**The sharp depletion edge in the Weisz limit: oxygen on reduced rutile**

**Statement**

Acceptor adsorbates of charged density N (per area) deplete an n-type solid. If the depletion layer is given a sharp edge, the surface barrier is eV_s = W, with

W = e²N²/(2εε₀N_D).

If the electrons are instead allowed to thin out thermally across the edge, the first correction is

eV_s = W + kT.

Two consequences follow.

1. At a fixed largest barrier V_m, the limiting uptake N₀ = √(2εε₀N_DV_m/e) falls by the fraction kT/(2eV_m), to first order in kT/(eV_m).
2. The isosteric heat at fixed N keeps the form q = q₀ − W, apart from a term of order W exp(−eV_s/kT). In terms of the barrier it is therefore q₀ − eV_s + kT, not q₀ − eV_s.

In the model of rutile below, the limiting uptake falls by 2.62 %.

**Premises and conventions**

The solid fills x ≥ 0 and is thick compared with the depletion layer. Its donors are uniform, immobile and singly ionised, with density N_D. Electrons follow Boltzmann statistics, and holes are left out. Each adsorbed O₂ holds one electron, and this charge is spread evenly over the surface plane. The upward band bending is kT u(x), with u = 0 in the bulk and u_s = eV_s/kT at the surface. The symbol e before a charge or voltage is the elementary charge; exponentials are written exp.

**Where the assumption enters**

The electron density is N_D exp(−u), so the space charge is eN_D[1 − exp(−u)]. Poisson's equation becomes

u″ = [1 − exp(−u)]/L², L² = εε₀kT/(e²N_D).

The sharp edge replaces the bracket by 1 down to a depth d and by 0 beyond it. Neutrality gives d = N/N_D. Two integrations from the edge, where u and u′ vanish, give u_s = d²/(2L²), which is eV_s = W.

**Proof of the correction**

Keep the bracket, multiply Poisson's equation by u′ and integrate from the bulk, where u = u′ = 0:

(u′)² = 2[u − 1 + exp(−u)]/L².

Neutrality equates N to the integral of N_D[1 − exp(−u)] = N_DL²u″ over the solid. Since u falls inwards, this integral is N = N_DL²|u′(0)|. Squaring and inserting the first integral gives

N² = 2N_D²L²[u_s − 1 + exp(−u_s)].

Multiplication by kT/(2N_D²L²) turns this into

W = eV_s − kT[1 − exp(−u_s)].

Dropping exp(−u_s) against 1 leaves eV_s = W + kT.

The full barrier starts close to the sharp-edge value W at small N and merges with W + kT as N grows. The curves show the surface barrier against the charged density N for the rutile model below, with T = 300 K, ε = 170 and an assumed donor density N_D = 10¹⁸ cm⁻³ held fixed.

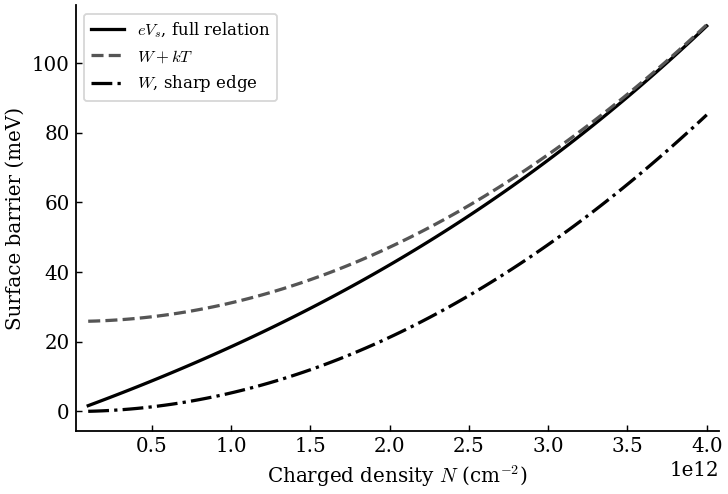

For the uptake limit, set V_s = V_m and u_m = eV_m/kT. Then

N/N₀ = √(1 − [1 − exp(−u_m)]/u_m).

Without the exponential, expansion in 1/u_m gives N/N₀ = 1 − 1/(2u_m) + …, which is the first consequence.

**Proof for the heat**

Let the gas be ideal, and let ε and N_D not depend on temperature. At equilibrium, ln p is the sum of u_s and a flat-band part. The isosteric heat is q = kT²(∂ln p/∂T) at fixed N, and q₀ denotes the contribution of the flat-band part. Hence

q = q₀ + kT²(∂u_s/∂T).

Write w = W/kT = u_s − 1 + exp(−u_s). At fixed N, W is constant, so ∂w/∂T = −w/T, while du_s/dw = 1/[1 − exp(−u_s)]. Therefore

q = q₀ − W/[1 − exp(−u_s)].

Expansion in exp(−u_s) gives q = q₀ − W − W exp(−u_s) − …. The extra kT in the barrier is proportional to T, so it adds a constant to ln p and cancels from the heat.

**Size for oxygen on reduced rutile**

Take a surface normal to c at 300 K. The static dielectric constant along c is 170 (compiled value, Crystal data cards), applied here at this temperature. The donor density 10¹⁸ cm⁻³ and the largest barrier V_m = 0.5 V are assumed, so the results belong to this model.

- Thermal energy kT: 25.9 meV.
- Limiting uptake with a sharp edge: 9.69 × 10¹² cm⁻².
- Limiting uptake with the thermal edge: 9.44 × 10¹² cm⁻².
- Reduction: 2.62 % from the full formula, 2.59 % from the first-order term.
- Fall in heat at the corrected limit: 474 meV, against a barrier of 500 meV.
- Part of this fall due to the exponential term: 1.9 × 10⁻⁶ meV.

With one site per surface cell of area a², and a = 4.59308 Å (compiled value, Burdett 1987), the corrected limit fills 1.99 % of the sites. The thermal edge thus lowers the limit slightly and leaves it well below one molecule per cell.